Linearised ω technique and its convergence condition

In the ω technique the Coulomb integral of each centre of a π system depends on the charge of that centre, and the charges depend in turn on the Coulomb integrals. We linearise this loop, solve it in closed form, and find when repeated substitution reaches the solution. At each "Predict", write down your answer before reading on.

1. Premises

(a) The π system has N centres, labelled r or s. Each carries one real orbital and a core charge of +1, in units of the elementary charge. The orbitals are orthonormal.

(b) The Hamiltonian matrix element between bonded centres is a constant β < 0, and between distinct centres that are not bonded it is zero. The adjacency matrix A has A_rs = 1 for bonded pairs and zeros elsewhere.

(c) There are 2n electrons, with 0 < n < N, and they fill the n lowest molecular orbitals in pairs. Orbital k is a real normalised column vector φ_k with entries c_rk. The label i runs over occupied orbitals and the label a over empty ones. The population of centre r is q_r = 2 Σ_i c_ri². Its electron deficit, which is its net charge, is d_r = 1 − q_r.

(d) The Coulomb integral of centre r is

α_r = α + ω(1 − q_r)β = α + ωd_r β,   (1)

with the same α and the same dimensionless ω > 0 on all centres.

(e) In the plain Hückel problem, where every α_r equals α, the highest occupied level lies strictly below the lowest empty level.

(f) The populations are expanded about the plain Hückel problem to first order in the shifts α_r − α. This is what "linearised" means here.

Below, I is the unit matrix, u is the column vector whose entries are all 1, ᵀ marks a transpose, and ‖y‖ is the Euclidean length of a vector y.

Predict: does a positive charge on a centre raise or lower its Coulomb integral?

It lowers it, because ωd_r is positive and β is negative. To keep track of this sign we take β out of the Hamiltonian matrix:

H = αI + β(A + V),   (2)

where V is diagonal with entries h_r = (α_r − α)/β. An eigenvalue x of A + V gives the orbital energy α + xβ. The occupied orbitals are therefore those with the n largest values of x.

For the moment let the vector h be arbitrary, and write q(h) for the vector of populations that it produces. The plain Hückel deficits are d⁰ = u − q(0). Equation (1) sets h = ωd, so the deficits are self-consistent when

d = u − q(ωd).   (3)

To linearise (3) we need the first derivatives of q(h) at h = 0.

2. Response of the populations

The populations are the diagonal entries of twice the projector onto the occupied orbitals:

P = Σ_i φ_i φ_iᵀ,   q_r = 2P_rr.

The orbitals are orthonormal eigenvectors of A + V, so P obeys

P² = P,   (A + V)P = P(A + V).   (4)

By the perturbation theorem for symmetric matrices, the projector onto a group of eigenvalues separated from the rest by a gap depends analytically on the matrix entries. Premise (e) supplies the gap. We may thus write P = P₀ + P₁ + …, where P₀ belongs to h = 0 and P₁ is linear in h. The first-order terms of (4) are

P₀P₁ + P₁P₀ = P₁,
AP₁ − P₁A + VP₀ − P₀V = 0.

From here on φ_k and x_k denote the eigenvectors and eigenvalues of A. Then P₀φ_k = f_k φ_k, with f_k = 1 for an occupied orbital and f_k = 0 for an empty one. Write ⟨k|X|l⟩ for φ_kᵀXφ_l, and take this element of both first-order equations:

(f_k + f_l − 1)⟨k|P₁|l⟩ = 0,
(x_k − x_l)⟨k|P₁|l⟩ = (f_k − f_l)⟨k|V|l⟩.

Predict: which elements of P₁ can differ from zero: occupied–occupied, empty–empty, or occupied–empty?

The factor f_k + f_l − 1 is +1 for two occupied orbitals and −1 for two empty ones, so those elements vanish. For an occupied–empty pair the factor is zero, and the second equation fixes the element:

⟨i|P₁|a⟩ = ⟨i|V|a⟩/(x_i − x_a),   with ⟨i|V|a⟩ = Σ_s c_si c_sa h_s.   (5)

Each denominator is positive by premise (e). No difference between two occupied levels or two empty levels appears, so degeneracy within either group is allowed.

Since P₁ is symmetric, ⟨a|P₁|i⟩ = ⟨i|P₁|a⟩, and

P₁ = Σ_i Σ_a ⟨i|P₁|a⟩ (φ_i φ_aᵀ + φ_a φ_iᵀ).

Predict: what numerical factor stands before the double sum in the change of q_r?

It is 4. The two terms in the bracket have the same diagonal entry c_ri c_ra, which gives one factor 2, and double occupation gives the other. Inserting (5), we obtain to first order

q(h) = q(0) + Πh,   (6)

Π_rs = 4 Σ_i Σ_a c_ri c_ra c_si c_sa/(x_i − x_a).   (7)

The matrix Π is dimensionless. Because α_s − α = βh_s, the atom–atom polarisability is ∂q_r/∂α_s = Π_rs/β. In other words, Π is the polarisability matrix in units of 1/β.

3. Three properties of Π

For each occupied–empty pair define the vector w_ia with entries c_ri c_ra. Equation (7) then reads

Π = 4 Σ_i Σ_a w_ia w_iaᵀ/(x_i − x_a).   (8)

Predict: can Π have a negative eigenvalue? What does it do to the uniform vector u?

First, every term of (8) is a symmetric matrix. By the spectral theorem Π has real eigenvalues λ_j and an orthonormal basis of eigenvectors v_j. We call these the modes; each is a pattern of charge over the centres.

Second, for any real vector y,

yᵀΠy = 4 Σ_i Σ_a (w_iaᵀy)²/(x_i − x_a) ≥ 0.

Choosing y = v_j shows that λ_j ≥ 0. No eigenvalue is negative.

Third, w_iaᵀu = Σ_r c_ri c_ra = 0, because an occupied and an empty orbital are orthogonal. Hence

Πu = 0 and uᵀΠ = 0.   (9)

The first relation says that an equal shift of all Coulomb integrals moves no charge. The second says that the population changes caused by any shifts add up to zero. We take v₁ = u/√N, with λ₁ = 0, as the first mode.

4. The self-consistent deficits

Put h = ωd in (6) and insert the result in (3):

d = u − q(0) − ωΠd = d⁰ − ωΠd.   (10)

The minus sign appears because a gain in population is a loss in deficit. Collecting the terms in d gives (I + ωΠ)d = d⁰.

Predict: is there a positive ω at which this system fails to have a unique solution?

There is none. The eigenvalues of I + ωΠ are 1 + ωλ_j ≥ 1, so the matrix is invertible. The self-consistent deficits of the linearised technique are

d* = (I + ωΠ)⁻¹ d⁰.   (11)

To see what the inverse does, expand the Hückel deficits in the modes and introduce an abbreviation:

d⁰ = Σ_j b_j v_j,   b_j = v_jᵀd⁰,   μ_j = ωλ_j.

On v_j the matrix I + ωΠ acts as the number 1 + μ_j, so

d* = Σ_j [b_j/(1 + μ_j)] v_j.   (12)

Two consequences follow. The amplitude of the uniform mode is unchanged, so the total charge keeps its value Σ_r d_r = N − 2n. Every other amplitude keeps its sign and does not grow. The sum of the squares of these other amplitudes is the sum of the squared deviations of the charges from their mean. The feedback therefore cannot make the charge distribution less even by this measure.

5. Plain iteration

Plain iteration takes the current deficits, forms the Coulomb integrals from them, and accepts the resulting deficits as the next estimate. With the linear response (6), and with m counting the steps, this is

d(m + 1) = d⁰ − ωΠ d(m),   d(0) = d⁰.   (13)

Define the error e(m) = d(m) − d*. Subtracting equation (10), written for d*, from (13) removes d⁰:

e(m + 1) = −ωΠ e(m),   so that   e(m) = (−ωΠ)ᵐ e(0).   (14)

Predict: the solution d* exists for every positive ω. Does the iteration have to reach it?

Follow one mode. Its amplitude in d(0) is b_j, in d(1) it is b_j(1 − μ_j), and in d(2) it is b_j(1 − μ_j + μ_j²). Each step multiplies the previous amplitude by −μ_j and adds b_j, so after m steps we have a finite geometric series:

v_jᵀd(m) = b_j [1 − μ_j + … + (−μ_j)ᵐ] = b_j [1 − (−μ_j)ᵐ⁺¹]/(1 + μ_j).

Subtracting the amplitude in (12) leaves

v_jᵀe(m) = −b_j (−μ_j)ᵐ⁺¹/(1 + μ_j).   (15)

The modes are orthonormal, so their squared errors add:

‖e(m)‖² = Σ_j [b_j μ_jᵐ⁺¹/(1 + μ_j)]².   (16)

Call a mode excited if b_j ≠ 0. A mode that is not excited, or that has μ_j = 0, carries no error at any step. For the remaining modes, (15) gives three cases.

• If 0 < μ_j < 1, the error changes sign at every step and shrinks to zero.
• If μ_j = 1, the error changes sign and keeps its size. The amplitude jumps between b_j and 0, while the solution b_j/2 lies halfway between them.
• If μ_j > 1, the error changes sign at every step and grows without bound.

No term of (16) is negative, so the error of one mode cannot cancel that of another. Let λ_exc be the largest eigenvalue among the excited modes, taken as zero if d⁰ = 0. The iteration (13) converges if and only if

ωλ_exc < 1.   (17)

The answer to the question is therefore no. The alternation of sign is present on both sides of the threshold, since it comes from the minus sign in (14). Condition (17) decides whether the oscillation dies out.

If the iteration may start from any vector, e(0) can contain any mode. Equation (14) then shows that convergence from every start is equivalent to ωλ_max < 1, where λ_max is the largest eigenvalue of the whole matrix Π.

6. Which modes are excited

A symmetry of the π system is a permutation of the centres that preserves the bonds. Its permutation matrix T satisfies TATᵀ = A.

Predict: can d⁰ excite a mode that changes sign under T?

Replacing h by Th replaces V by TVTᵀ, and so replaces A + V by T(A + V)Tᵀ. This matrix has the same eigenvalues as A + V, and its eigenvectors are the permuted ones. The gap makes the choice of occupied space unambiguous for small h, so

q(Th) = Tq(h).

Insert (6) on both sides and compare the terms of order zero and one in h. With Tu = u, this gives

Td⁰ = d⁰,   ΠT = TΠ.   (18)

The vectors left unchanged by every symmetry form the totally symmetric subspace, and d⁰ lies in it. If Ty = y, then TΠy = ΠTy = Πy, so Π maps this subspace into itself. Being a symmetric matrix, Π also maps its orthogonal complement into itself. Thus Π splits into blocks, and every mode can be chosen inside the subspace or orthogonal to it.

The modes orthogonal to it have b_j = 0. They include any mode with Tv_j = −v_j, for which b_j = (Tv_j)ᵀ(Td⁰) = −b_j. So the answer is no.

Let λ_sym be the largest eigenvalue of the totally symmetric block. We have shown that λ_exc ≤ λ_sym, so

ωλ_sym < 1   (19)

is sufficient for convergence from d⁰. It is also necessary whenever d⁰ has a nonzero projection on a mode with eigenvalue λ_sym, because then λ_exc = λ_sym.

Equations (11), (17) and (19) hold under premises (a) to (f). In particular, (17) and (19) are statements about the linearised iteration (13), with Π built from the plain Hückel orbitals.

7. Damping the oscillation

Predict: if successive estimates fall on opposite sides of the solution, how could you change the step to make them converge?

Mix the new estimate with the old one, using a fraction θ > 0 of the new:

d(m + 1) = (1 − θ)d(m) + θ[d⁰ − ωΠ d(m)].   (20)

Setting d(m + 1) = d(m) gives back (10), so the fixed point is still d*. Subtracting it gives

e(m + 1) = [I − θ(I + ωΠ)] e(m).

The error in mode j is now multiplied at each step by 1 − θ(1 + μ_j). This factor is below 1 for every positive θ, and it is above −1 when θ(1 + μ_j) < 2. The damped iteration thus converges from every start if and only if

0 < θ < 2/(1 + ωλ_max).   (21)

Such a θ exists for every positive ω.

8. Illustration: the benzyl cation

Model the benzyl cation as seven equivalent carbon orbitals holding six π electrons, so that N = 7 and n = 3. Number the ring 1 to 6 and attach the exocyclic centre 7 to centre 1. Centre 1 is ipso, 2 and 6 are ortho, 3 and 5 are meta, and 4 is para. We take an assumed model parameter ω = 1.4; the charges and thresholds below are those of this model.

The mirror symmetry T exchanges 2 with 6 and 3 with 5. The orbitals can be chosen even or odd under it. Each obeys the rule that x times the coefficient on a centre equals the sum of the coefficients on its neighbours.

For an even orbital with x ≠ 0, set c₄ = 2. The rules at centres 4, 3, 2 and 7 give in turn c₃ = x, c₂ = x² − 2, c₁ = x(x² − 3) and c₇ = x² − 3. The remaining rule, xc₁ = 2c₂ + c₇, becomes

x⁴ − 6x² + 7 = 0.

Its roots are ±x₊ and ±x₋, with x₊ = √(3 + √2) = 2.101 and x₋ = √(3 − √2) = 1.259. At these roots the squared coefficients add up to 8x². In the order of centres 1 to 7, the normalised orbitals are

φ = (x(x² − 3), x² − 2, x, 2, x, x² − 2, x² − 3)/√(8x²).

Substitution in the same rules confirms the other three orbitals:

x = ±1 (odd):   φ = (0, 1, x, 0, −x, −1, 0)/2,
x = 0 (even):   φ = (0, −1, 0, 1, 0, −1, 2)/√7.

The occupied levels are x₊, x₋ and 1. The highest empty value of x is 0, so premise (e) holds.

Predict: can you find d⁰ without summing over the occupied orbitals?

The orbitals at x and −x have equal squared coefficients, and the squares of all seven orbitals add up to 1 on each centre. Hence q_r plus the squared coefficient of the x = 0 orbital equals 1, and that square is the deficit:

d⁰ = (0, 1/7, 0, 1/7, 0, 1/7, 4/7).

Next evaluate (7), which has twelve occupied–empty pairs. On centre 1, for example, the four orbitals at ±x₊ and ±x₋ have squared coefficient 1/4 and the others vanish, so

Π₁₁ = (1/4)[1/(2x₊) + 2/(x₊ + x₋) + 1/(2x₋)] = 0.3076.

For the totally symmetric block use five orthonormal vectors: the unit vectors on the ipso, para and exocyclic centres, and the sums of the two ortho and of the two meta unit vectors, each divided by √2. With rows and columns in the order ipso, ortho, meta, para, exocyclic, the block is

0.3076   -0.1029   0.0070   -0.0397   -0.1323
-0.1029   0.4151   -0.2665   -0.0060   -0.1012
0.0070   -0.2665   0.4038   -0.1871   -0.0140
-0.0397   -0.0060   -0.1871   0.4290   -0.1162
-0.1323   -0.1012   -0.0140   -0.1162   0.4115

In this basis d⁰ is (0, √2/7, 0, 1/7, 4/7). Solving (11) and returning to single centres gives these charges:

ipso:   d⁰ = 0,   d* = 0.077
ortho (each):   d⁰ = 0.143,   d* = 0.134
meta (each):   d⁰ = 0,   d* = 0.052
para:   d⁰ = 0.143,   d* = 0.146
exocyclic:   d⁰ = 0.571,   d* = 0.405

Before rounding, both sets add up to 1 over the seven centres. The feedback moves positive charge from the exocyclic centre into the ring, and the ipso and meta centres, neutral in the plain Hückel problem, become positive.

Diagonalising the block gives five modes, with signs chosen so that b_j ≥ 0:

j = 1:   λ = 0,   μ = 0,   b = 0.3780
j = 2:   λ = 0.2651,   μ = 0.371,   b = 0.1629
j = 3:   λ = 0.4090,   μ = 0.573,   b = 0.2009
j = 4:   λ = 0.5249,   μ = 0.735,   b = 0.4199
j = 5:   λ = 0.7680,   μ = 1.075,   b = 0.0408

The two odd modes have eigenvalues 0.3201 and 0.5850 and are not excited. Both lie below λ₅, and b₅ is not zero, so here λ_exc = λ_sym = λ_max = λ₅. Plain iteration converges if and only if ω < 1/λ₅ = 1.302, and the assumed ω exceeds this threshold.

Predict: mode 5 is the one mode with μ > 1, but b₅ is smaller than b₄. What will the first steps show, and what will the later ones show?

By (16), the decaying modes lose their error while that of mode 5 is multiplied in size by μ₅ at each step. The iteration (13) gives

m = 0:   d₇ = 0.571,   d₃ = 0,   ‖e‖ = 0.198
m = 1:   d₇ = 0.294,   d₃ = 0.088,   ‖e‖ = 0.140
m = 2:   d₇ = 0.479,   d₃ = 0.026,   ‖e‖ = 0.102
m = 3:   d₇ = 0.354,   d₃ = 0.075,   ‖e‖ = 0.077
m = 6:   d₇ = 0.418,   d₃ = 0.034,   ‖e‖ = 0.043
m = 7:   d₇ = 0.398,   d₃ = 0.071,   ‖e‖ = 0.041
m = 20:   d₇ = 0.383,   d₃ = 0.012,   ‖e‖ = 0.090
m = 21:   d₇ = 0.428,   d₃ = 0.096,   ‖e‖ = 0.097
m = 40:   d₇ = 0.312,   d₃ = -0.121,   ‖e‖ = 0.384
m = 41:   d₇ = 0.504,   d₃ = 0.239,   ‖e‖ = 0.413

The error falls at first. By step 20 it is larger than at step 7, and by step 40 it is larger than at the start. The ratio of the last two error lengths, taken before rounding, is 1.075, which reproduces μ₅.

The step number m is varied in the plot, which draws the error length (16) of plain iteration as a smooth curve through the whole steps for the assumed ω = 1.4, for the threshold ω = 1.302, and for ω = 1.204, which lies equally far on the other side of the threshold. All three errors fall at first, so the early steps do not show whether the iteration converges. Once mode 5 dominates, the error grows above the threshold, levels off at b₅/2 = 0.020 at the threshold, and keeps shrinking below it.

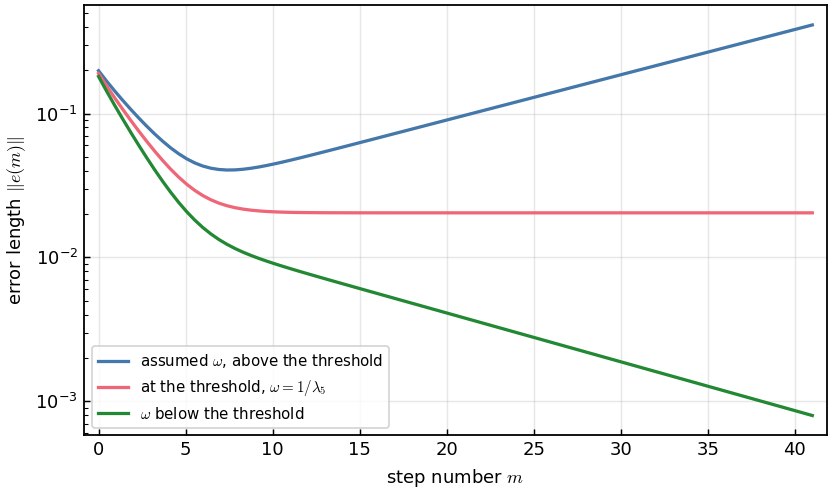

Condition (21) requires θ < 0.964 for this model. With θ = 0.5, seven steps of (20) from d⁰ leave an error length of 1.3 × 10⁻⁵, against 0.041 for seven plain steps. The damped iteration converges to the solution (11), in which the exocyclic carbon carries a charge of 0.405 in place of the Hückel value 4/7.